# The odd part of a crystal potential, found twice

Take a model crystal with the diamond structure, cubic edge $a=5$ Å. Each atom is a Gaussian well, $-U e^{-r^2/w^2}$, with $U=20$ eV and $w=1$ Å. Put the origin on one atom and compare the potential $V$ at $\mathbf r$ with its value at the opposite point, $-\mathbf r$. Half the difference, $[V(\mathbf r)-V(-\mathbf r)]/2$, is the odd part of $V$. It can be found by comparing wells at opposite points, or by adding waves.

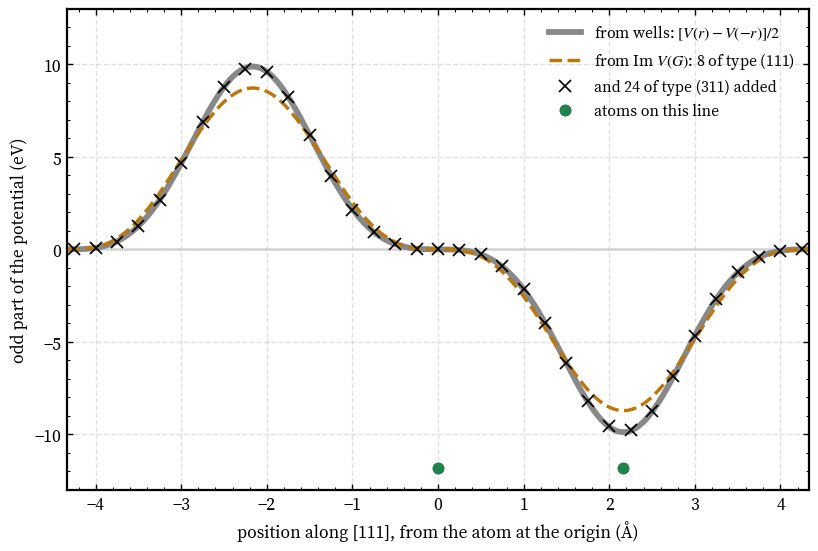

**Start with the wells.** The well at the origin is even, so it cancels. The second green dot marks an atom at $\boldsymbol\tau=(a/4)(1,1,1)$, but there is no dot at the opposite point, $-\boldsymbol\tau$. The grey curve therefore has a trough at the atom and an equal peak at the empty point. Read the trough's depth and double it: you nearly recover the full well depth. The small shortfall comes from six atoms 2.5 Å from the empty point, whose tails lower $V$ there by $6\times20\,e^{-6.25}\approx0.2$ eV.

**Now use waves.** Write $V(\mathbf r)=\sum_{\mathbf G}V(\mathbf G)e^{i\mathbf G\cdot\mathbf r}$, where $\mathbf G$ runs over the reciprocal lattice vectors. Since $V$ is real, its odd part is

$$-\sum_{\mathbf G}\operatorname{Im}V(\mathbf G)\,\sin(\mathbf G\cdot\mathbf r).$$

Only the imaginary parts enter. The atom at the origin gives a real coefficient $v(\mathbf G)$; its partner gives $v(\mathbf G)e^{-i\mathbf G\cdot\boldsymbol\tau}$. For all-even indices this phase factor is $\pm1$, so those waves drop out. For all-odd indices it is $\pm i$. The first two contributing shells are thus (111) and (311).

**Add the first shell.** Each of its eight imaginary parts has size 1.09 eV. At $\boldsymbol\tau$ all eight terms are negative, giving $-8\times1.09=-8.72$ eV, the bottom of the dashed curve. Along the whole line, at distance $s$ from the origin, they add up to

$$-2.18\,(3\sin\theta-\sin3\theta)=-8.72\,\sin^3\theta,\qquad \theta=\frac{2\pi s}{\sqrt3\,a}.$$

The cube explains the flat stretch around $s=0$: the slopes of the slow and fast waves cancel there. The grey curve is flat there too, because the four tetrahedral neighbours of the origin atom allow no linear term.

**Add the second shell.** Look at the gap between dashed and grey at the trough. The crosses show that the 24 waves of type (311) close nearly all of it. At $\boldsymbol\tau$ these also add with one sign, so dividing the gap by 24 gives the size of each imaginary part: about 0.05 eV. A height difference in real space has measured a Fourier coefficient.

Both descriptions depend on the origin. Move it to the midpoint of the bond, where inversion swaps the two atoms, and the odd part and every $\operatorname{Im}V(\mathbf G)$ vanish together.